\section{The $1/Z$ expansion of the Hartree--Fock energy of the $1s^2$ sequence}

\subsection{Premises and scaling}

Two electrons move in the field of a fixed point nucleus of charge $Z$. The treatment is nonrelativistic and uses Hartree atomic units, so that energies are in hartree. With electron positions $\mathbf x_1$ and $\mathbf x_2$ the Hamiltonian is
\begin{equation}
H=\sum_{i=1}^{2}\left(-\frac12\nabla_{\mathbf x_i}^2-\frac{Z}{x_i}\right)+\frac{1}{|\mathbf x_1-\mathbf x_2|}.
\end{equation}
The substitution $\mathbf x_i=\mathbf r_i/Z$ extracts a factor $Z^2$ from the kinetic energy and the nuclear attraction, and a factor $Z$ from the repulsion. Hence
\begin{equation}
H=Z^2\left(H_0+\frac{\lambda}{r_{12}}\right),\qquad H_0=h(1)+h(2),\qquad h=-\frac12\nabla^2-\frac1r,
\end{equation}
where $\lambda=1/Z$ and $r_{12}=|\mathbf r_1-\mathbf r_2|$.

In the restricted Hartree--Fock model the wave function is a spin singlet with spatial part $\phi(\mathbf r_1)\phi(\mathbf r_2)$, where $\phi$ is real and normalised. Write the Coulomb interaction of two densities as
\begin{equation}
(\rho|\sigma)=\iint\frac{\rho(\mathbf r_1)\,\sigma(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .
\end{equation}
The expectation value of $H/Z^2$ is then
\begin{equation}\label{eq:functional}
\mathcal E[\phi]=2\langle\phi|h|\phi\rangle+\lambda\,(\phi^2|\phi^2).
\end{equation}
The Hartree--Fock energy is $E_{\rm HF}=Z^2\mathcal E(\lambda)$, with $\mathcal E(\lambda)$ the infimum of this functional over normalised orbitals. We take as a premise that, for small $\lambda$, the infimum is attained by a spherically symmetric orbital that can be expanded in powers of $\lambda$ about the hydrogenic ground state.

A variation of the orbital changes the functional by $4\langle\delta\phi|h+\lambda v|\phi\rangle$, where $v$ is the potential of the density $\phi^2$. Imposing the normalisation with a Lagrange multiplier $2\varepsilon$ gives the Hartree--Fock equation
\begin{equation}\label{eq:hf}
(h+\lambda v)\,\phi=\varepsilon\phi,\qquad v(\mathbf r_1)=\int\frac{\phi^2(\mathbf r_2)}{r_{12}}\,d^3r_2 .
\end{equation}
We write $\phi=\phi_0+\lambda\phi_1+\dots$ and $\varepsilon=\varepsilon_0+\lambda\varepsilon_1+\dots$, and correspondingly
\begin{equation}
\mathcal E(\lambda)=E_0+\lambda E_1+\lambda^2E_2+\lambda^3E_3+O(\lambda^4).
\end{equation}
Normalisation at first order requires $\langle\phi_0|\phi_1\rangle=0$.

\subsection{The coefficients in terms of the orbital}

At $\lambda=0$, Eq.~\eqref{eq:hf} is the hydrogen problem, so that
\begin{equation}
\phi_0=\frac{e^{-r}}{\sqrt\pi},\qquad \varepsilon_0=-\frac12,\qquad E_0=-1 .
\end{equation}
The radial probability density of this orbital is $p(r)=4r^2e^{-2r}$. The angular average of $1/r_{12}$ is $1/\max(r_1,r_2)$, and the potential of $\phi_0^2$ is therefore
\begin{equation}
v_0(r)=\frac1r\int_0^r p(y)\,dy+\int_r^\infty\frac{p(y)}{y}\,dy=\frac1r-\left(1+\frac1r\right)e^{-2r}.
\end{equation}

The functional \eqref{eq:functional} is stationary at the minimising orbital under all variations that preserve the norm. The change of the orbital with $\lambda$ thus drops out of the total derivative, and the explicit dependence remains:
\begin{equation}
\frac{d\mathcal E}{d\lambda}=(\phi^2|\phi^2)=(\phi_0^2|\phi_0^2)+4\lambda\,(\phi_0^2|\phi_0\phi_1)+O(\lambda^2).
\end{equation}
The left side equals $E_1+2\lambda E_2+O(\lambda^2)$. Comparison of the constant terms gives
\begin{equation}\label{eq:E1}
E_1=\int_0^\infty p\,v_0\,dr=\int_0^\infty\left[4re^{-2r}-4(r^2+r)e^{-4r}\right]dr=1-\frac18-\frac14=\frac58,
\end{equation}
and comparison of the linear terms gives
\begin{equation}\label{eq:E2}
E_2=2\langle\phi_0|v_0|\phi_1\rangle=2\langle\phi_0|v_0-\tfrac58|\phi_1\rangle .
\end{equation}
The second form follows from the orthogonality of $\phi_1$ to $\phi_0$.

\subsection{The first-order orbital}

The terms of order $\lambda$ in Eq.~\eqref{eq:hf} are
\begin{equation}\label{eq:first}
(h-\varepsilon_0)\,\phi_1=-(v_0-\varepsilon_1)\,\phi_0 .
\end{equation}
Because $v$ is multiplied by $\lambda$, its own change first enters at order $\lambda^2$. Equation~\eqref{eq:first} is consequently a linear equation with a known source. Projection on $\phi_0$ annihilates the left side and gives $\varepsilon_1=5/8$.

Put $\phi_1=f(r)\,\phi_0$. Since $(h-\varepsilon_0)\phi_0=0$, the terms in which $f$ is not differentiated cancel, and with $\phi_0'=-\phi_0$ we find
\begin{equation}
(h-\varepsilon_0)f\phi_0=-\frac12\left[f''+\left(\frac2r-2\right)f'\right]\phi_0=-\frac{(pf')'}{2p}\,\phi_0 .
\end{equation}
Equation~\eqref{eq:first} becomes $(pf')'=2p\,(v_0-\tfrac58)$, and one integration yields
\begin{equation}\label{eq:G}
pf'=2G,\qquad G(r)=\int_0^r p(y)\left[v_0(y)-\tfrac58\right]dy .
\end{equation}
The constant of integration is zero, because a nonzero constant would make $f$ diverge as $1/r$ at the origin and give $\phi_1$ an infinite kinetic energy. The integrand consists of polynomials times exponentials, and the result is
\begin{equation}
G=A\,e^{-2r}+B\,e^{-4r},\qquad A=\frac54r^2-\frac34r-\frac38,\qquad B=r^2+\frac32r+\frac38 .
\end{equation}
The function $G$ is of order $r^3$ at the origin, since its derivative is of order $r^2$ there, and it decays exponentially at infinity. Division by $p/2$ gives
\begin{equation}
f'=\frac58-\frac{3}{8r}-\frac{3}{16r^2}+\left(\frac12+\frac{3}{4r}+\frac{3}{16r^2}\right)e^{-2r}.
\end{equation}
With the entire function $\operatorname{Ein}(x)=\int_0^x(1-e^{-y})\,dy/y$, a second integration gives
\begin{equation}\label{eq:f}
f=\frac58r-\frac14e^{-2r}+\frac{3\,(1-e^{-2r})}{16r}-\frac38\operatorname{Ein}(2r)+C .
\end{equation}
This function is finite at the origin and grows linearly at infinity, so $\phi_1$ is square integrable. Orthogonality to $\phi_0$ means $\int_0^\infty pf\,dr=0$. With the weight $p$, the averages of $r$, $e^{-2r}$, $(1-e^{-2r})/r$ and $\operatorname{Ein}(2r)$ are $3/2$, $1/8$, $3/4$ and $7/8+\ln2$, respectively. They fix
\begin{equation}
C=\frac38\ln2-\frac{23}{32}.
\end{equation}

\subsection{The second-order energy}

By Eq.~\eqref{eq:G}, the integrand of Eq.~\eqref{eq:E2} is $2G'f$. We integrate by parts. The product $Gf$ vanishes at both limits, so
\begin{equation}\label{eq:square}
E_2=-2\int_0^\infty Gf'\,dr=-\int_0^\infty p\,f'^2\,dr=-\int_0^\infty\frac{G^2e^{2r}}{r^2}\,dr .
\end{equation}
This shows that $E_2$ is negative. The numerator of the last integrand is
\begin{equation}
G^2e^{2r}=A^2e^{-2r}+2AB\,e^{-4r}+B^2e^{-6r}=\sum_{a=2,4,6}e^{-ar}\sum_{k=0}^4c_{ak}\,r^k,
\end{equation}
with the coefficients
\begin{equation}
\begin{array}{c|ccccc}
a&c_{a0}&c_{a1}&c_{a2}&c_{a3}&c_{a4}\\ \hline
2&9/64&9/16&-3/8&-15/8&25/16\\
4&-9/32&-27/16&-33/16&9/4&5/2\\
6&9/64&9/8&3&3&1
\end{array}
\end{equation}

The terms with $k\ge2$ can be integrated one by one, using $\int_0^\infty r^ne^{-ar}dr=n!/a^{n+1}$. Their contribution to $-E_2$ is
\begin{equation}
I_{\rm r}=\sum_a\left(\frac{c_{a2}}{a}+\frac{c_{a3}}{a^2}+\frac{2c_{a4}}{a^3}\right)=-\frac{17}{64}-\frac{19}{64}+\frac{16}{27}=\frac{13}{432}.
\end{equation}

The terms with $k=0$ and $k=1$ diverge individually at the origin and must be summed over $a$ before integration. For $k=0$ the sum is
\begin{equation}
K(r)=\sum_ac_{a0}\,e^{-ar}=\frac{9}{64}\,e^{-2r}\left(1-e^{-2r}\right)^2 .
\end{equation}
It is of order $r^2$ at the origin, so integration by parts turns $\int_0^\infty K\,dr/r^2$ into $\int_0^\infty K'\,dr/r$ without a boundary term. Adding the terms with $k=1$, we obtain
\begin{equation}
I_{\rm s}=\int_0^\infty\sum_a(c_{a1}-a\,c_{a0})\,e^{-ar}\,\frac{dr}{r}=\frac{9}{32}\int_0^\infty\frac{e^{-2r}-2e^{-4r}+e^{-6r}}{r}\,dr .
\end{equation}
Frullani's integral states that $\int_0^\infty(e^{-ar}-e^{-br})\,dr/r=\ln(b/a)$ for positive $a$ and $b$. Applied to the differences $e^{-2r}-e^{-4r}$ and $e^{-4r}-e^{-6r}$, it gives
\begin{equation}
I_{\rm s}=\frac{9}{32}\left(\ln2-\ln\frac32\right)=\frac{9}{32}\ln\frac43 .
\end{equation}
Since $E_2=-I_{\rm r}-I_{\rm s}$, the Hartree--Fock energy under the stated premises is
\begin{equation}\label{eq:result}
E_{\rm HF}=-Z^2+\frac58Z+E_2+O(1/Z),\qquad E_2=\frac{9}{32}\ln\frac34-\frac{13}{432}=-0.111003.
\end{equation}

\subsection{The coefficient of $1/Z$}

The first-order orbital also determines $E_3$. Let $N=\langle\phi_1|\phi_1\rangle$. The normalised function $(\phi_0+\lambda\phi_1)/\sqrt{1+\lambda^2N}$ differs from the minimising orbital at order $\lambda^2$. By stationarity its energy differs from $\mathcal E(\lambda)$ at order $\lambda^4$, so it reproduces $E_3$. Its one-electron energy,
\begin{equation}
-1+\frac{2\lambda^2\langle\phi_1|h-\varepsilon_0|\phi_1\rangle}{1+\lambda^2N},
\end{equation}
is even in $\lambda$. The coefficient $E_3$ is therefore the coefficient of $\lambda^2$ in its Coulomb integral, whose normalising denominator is $(1+\lambda^2N)^2$:
\begin{equation}
E_3=2(\phi_0^2|\phi_1^2)+4(\phi_0\phi_1|\phi_0\phi_1)-\frac54N .
\end{equation}
A spherical density with charge $q(r)$ inside the radius $r$ has the self-interaction $2\int_0^\infty qq'\,dr/r=\int_0^\infty q^2\,dr/r^2$. Hence
\begin{equation}\label{eq:E3}
E_3=2\int_0^\infty p\,f^2\left(v_0-\tfrac58\right)dr+4\int_0^\infty\frac{q^2}{r^2}\,dr,\qquad q(r)=\int_0^rp(y)f(y)\,dy .
\end{equation}
Numerical quadrature with Eq.~\eqref{eq:f} gives $E_3=-0.001055$.

\subsection{Single excitations and the correlation energy}

Let $E(Z)$ be the lowest eigenvalue of $H$, without restriction on the form of the wave function. The ground state $\psi_0=\phi_0(r_1)\phi_0(r_2)$ of $H_0$ is isolated and nondegenerate, with eigenvalue $-1$, and $1/r_{12}$ is relatively bounded with respect to $H_0$. By the Kato--Rellich theorem, $E/Z^2$ is then analytic near $\lambda=0$ and is given by Rayleigh--Schr\"odinger perturbation theory. Its first-order coefficient is the integral \eqref{eq:E1}, so
\begin{equation}
E=-Z^2+\frac58Z+E_2^{\rm full}+O(1/Z).
\end{equation}

Denote the eigenfunctions of $h$ by $\chi_\mu$ and their energies by $e_\mu$, with $\chi_0=\phi_0$ and $e_0=-1/2$. Sums over these states include integration over the continuum. The products $\chi_\mu\chi_\nu$ form a complete set of eigenfunctions of $H_0$, and
\begin{equation}\label{eq:sum}
E_2^{\rm full}=-\sum_{(\mu,\nu)\ne(0,0)}\frac{|\langle\chi_\mu\chi_\nu|r_{12}^{-1}|\psi_0\rangle|^2}{e_\mu+e_\nu-2e_0}.
\end{equation}
A term with one index equal to zero is a single excitation of $\psi_0$. In its matrix element, integration over the unexcited electron produces $v_0$. Either electron can be the excited one, so the single excitations contribute
\begin{equation}
E_2^{\rm S}=-2\sum_{\mu\ne0}\frac{|\langle\chi_\mu|v_0|\phi_0\rangle|^2}{e_\mu-e_0}.
\end{equation}
Expansion of Eq.~\eqref{eq:first} in the same eigenfunctions gives
\begin{equation}
\phi_1=-\sum_{\mu\ne0}\chi_\mu\,\frac{\langle\chi_\mu|v_0|\phi_0\rangle}{e_\mu-e_0},
\end{equation}
and insertion in Eq.~\eqref{eq:E2} shows that $E_2=E_2^{\rm S}$. The Hartree--Fock coefficient is thus the sum over single excitations of the hydrogenic product.

The correlation energy is defined as $E_{\rm c}=E-E_{\rm HF}$. The terms in $Z^2$ and $Z$ cancel in this difference, as do the single excitations. What remains is
\begin{equation}\label{eq:corr}
E_{\rm c}=E_2^{\rm D}+O(1/Z),\qquad E_2^{\rm D}=E_2^{\rm full}-E_2,
\end{equation}
where $E_2^{\rm D}$ consists of the terms of Eq.~\eqref{eq:sum} with both indices nonzero. The correlation energy therefore tends to a constant as $Z\to\infty$, and this constant is the sum over double excitations.

\subsection{A bound on the limiting correlation energy}

The first-order wave function $\psi_1$ satisfies $(H_0+1)\psi_1=-(r_{12}^{-1}-\tfrac58)\psi_0$, and $E_2^{\rm full}=-\langle\psi_1|H_0+1|\psi_1\rangle$. For a real function $F$ such that $F\psi_0$ has finite norm and kinetic energy, define the Hylleraas functional
\begin{equation}
L[F]=\langle F\psi_0|H_0+1|F\psi_0\rangle+2\langle F\psi_0|r_{12}^{-1}-\tfrac58|\psi_0\rangle .
\end{equation}
Completing the square gives
\begin{equation}
L[F]=E_2^{\rm full}+\langle F\psi_0-\psi_1|H_0+1|F\psi_0-\psi_1\rangle\ge E_2^{\rm full},
\end{equation}
because $H_0+1$ is nonnegative. Let $\langle\,\cdot\,\rangle_0$ denote the average with weight $\psi_0^2$. Integration by parts, together with $(H_0+1)\psi_0=0$, turns the functional into
\begin{equation}
L[F]=\tfrac12\left\langle|\nabla_1F|^2+|\nabla_2F|^2\right\rangle_0+2\left\langle F\,(r_{12}^{-1}-\tfrac58)\right\rangle_0 .
\end{equation}

Introduce $s=r_1+r_2$, $t=r_1-r_2$ and $u=r_{12}$. For a function $X(s,t,u)$ that is even in $t$,
\begin{equation}
\langle X\rangle_0=2\int_0^\infty ds\int_0^sdu\int_0^udt\;e^{-2s}\,u\,(s^2-t^2)\,X .
\end{equation}
The chain rule and the law of cosines give, with subscripts on $F$ for partial derivatives,
\begin{equation}
\tfrac12\left(|\nabla_1F|^2+|\nabla_2F|^2\right)=F_s^2+F_t^2+F_u^2+2F_u\,\frac{s(u^2-t^2)F_s+t(s^2-u^2)F_t}{u(s^2-t^2)} .
\end{equation}
For polynomial $F$, every term of $L$ then reduces to
\begin{equation}\label{eq:mono}
\int_0^\infty ds\int_0^sdu\int_0^udt\;e^{-2s}s^lt^mu^n=\frac{(l+m+n+2)!}{2^{\,l+m+n+3}\,(m+1)(m+n+2)} .
\end{equation}

For $F=\gamma u$ with a constant $\gamma$, the gradient term is $\gamma^2$ and $\langle u\rangle_0=35/16$. Thus $L=\gamma^2-\tfrac{47}{64}\gamma$, with the minimum $-(47/128)^2=-0.13483$. This value lies below $E_2$, which proves that the limiting correlation energy is strictly negative.

To lower the bound, take $F=\sum_i\gamma_iF_i$, where the $F_i$ are the 23 nonconstant monomials $s^lt^mu^n$ with $l=0,1,2$, $m=0,2$ and $n=0,1,2,3$. Then $L=\boldsymbol\gamma^{T}M\boldsymbol\gamma+2\mathbf b^{T}\boldsymbol\gamma$, with
\begin{equation}
M_{ij}=\tfrac12\langle\nabla_1F_i\cdot\nabla_1F_j+\nabla_2F_i\cdot\nabla_2F_j\rangle_0,\qquad b_i=\langle F_i\,(u^{-1}-\tfrac58)\rangle_0 .
\end{equation}
The matrix $M$ is positive definite, since no nontrivial combination of these monomials is constant. The minimum is $L_{\min}=-\mathbf b^{T}M^{-1}\mathbf b$, and evaluation with Eq.~\eqref{eq:mono} gives $L_{\min}=-0.15763$. By Eq.~\eqref{eq:corr},
\begin{equation}\label{eq:bound}
\lim_{Z\to\infty}E_{\rm c}=E_2^{\rm D}\le L_{\min}-E_2=-0.04662\ \text{hartree}.
\end{equation}

\subsection{The hydride ion}

For H$^-$ the nuclear charge is $Z=1$, so successive terms of the series are not reduced by powers of $\lambda$. We compare the partial sums $T_n=\sum_{k=0}^nE_kZ^{2-k}$ with a value of the functional \eqref{eq:functional} obtained without expansion in $\lambda$.

As a basis take $g_k=e^{-\zeta_kr}/\sqrt{4\pi}$, with the assumed exponents $\zeta_k=\tfrac13(\tfrac32)^k$, $k=0,\dots,4$. With $\alpha=\zeta_i+\zeta_j$ and $\beta=\zeta_k+\zeta_l$, radial integration gives
\begin{equation}
\langle g_i|g_j\rangle=\frac{2}{\alpha^3},\qquad\langle g_i|h|g_j\rangle=\frac{\zeta_i\zeta_j-\alpha}{\alpha^3},\qquad(g_ig_j|g_kg_l)=\frac{2(\alpha^2+3\alpha\beta+\beta^2)}{\alpha^2\beta^2(\alpha+\beta)^3}.
\end{equation}
Solving Eq.~\eqref{eq:hf} self-consistently in this basis at $\lambda=1$ yields an orbital of energy $E_{\rm var}=-0.48793$ hartree. Since $E_{\rm HF}$ is the infimum over all normalised orbitals, $E_{\rm HF}\le E_{\rm var}$. The partial sums, in hartree, are
\begin{equation}
\begin{array}{c|r|r}
n&T_n&T_n-E_{\rm var}\\ \hline
0&-1.00000&-0.51207\\
1&-0.37500&0.11293\\
2&-0.48600&0.00193\\
3&-0.48706&0.00087
\end{array}
\end{equation}
For $n=1,2,3$ the last column is positive and is a lower bound on the truncation error $T_n-E_{\rm HF}$. The third-order term is 0.95 per cent of the second-order term, but the error left after its inclusion satisfies
\begin{equation}
\frac{T_3-E_{\rm HF}}{|E_3|}\ge\frac{T_3-E_{\rm var}}{|E_3|}=0.825.
\end{equation}
The approach of the partial sums to $E_{\rm HF}$ thus slows sharply after second order: the third-order term removes less than three fifths of the error of $T_2$.

A hydrogen atom and a free electron at rest have the energy $-1/2$ hartree. The Hartree--Fock sum $T_2$ lies 0.0140 hartree above this threshold, and $T_3$ and $E_{\rm var}$ lie above it as well. By Eq.~\eqref{eq:bound}, the second-order sum for the full energy obeys $T_2+E_2^{\rm D}\le-0.5326$ hartree and lies below the threshold. In the series truncated at second order, the double excitations therefore change the binding energy of the second electron in H$^-$ from negative to positive.

At what nuclear charge does the truncated series first bind the second electron? The figure shows the binding energy $-Z^2/2-T$ against $Z$, treated as continuous, for $T=T_1$, for $T=T_2$ and for $T=T_1+L_{\min}$; the last curve is a lower bound on the second-order binding energy with the double excitations included. The curves cross zero at $Z=5/4$, $Z=1.036$ and $Z=0.900$, respectively, so that only the last is positive for H$^-$ at $Z=1$.

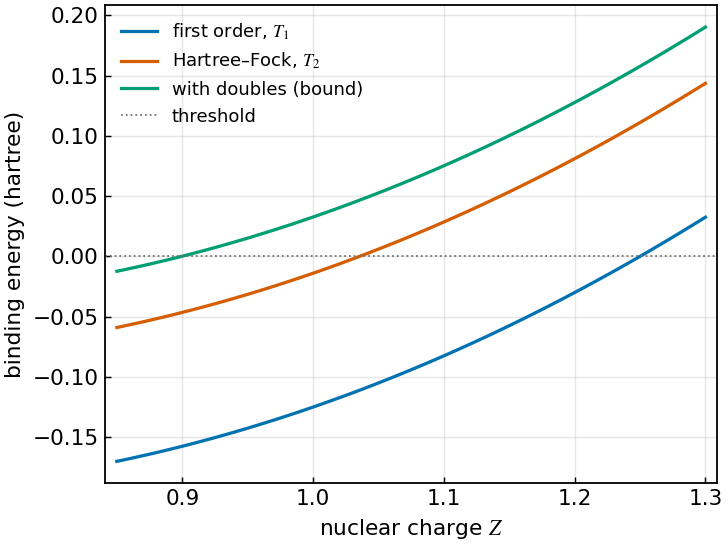

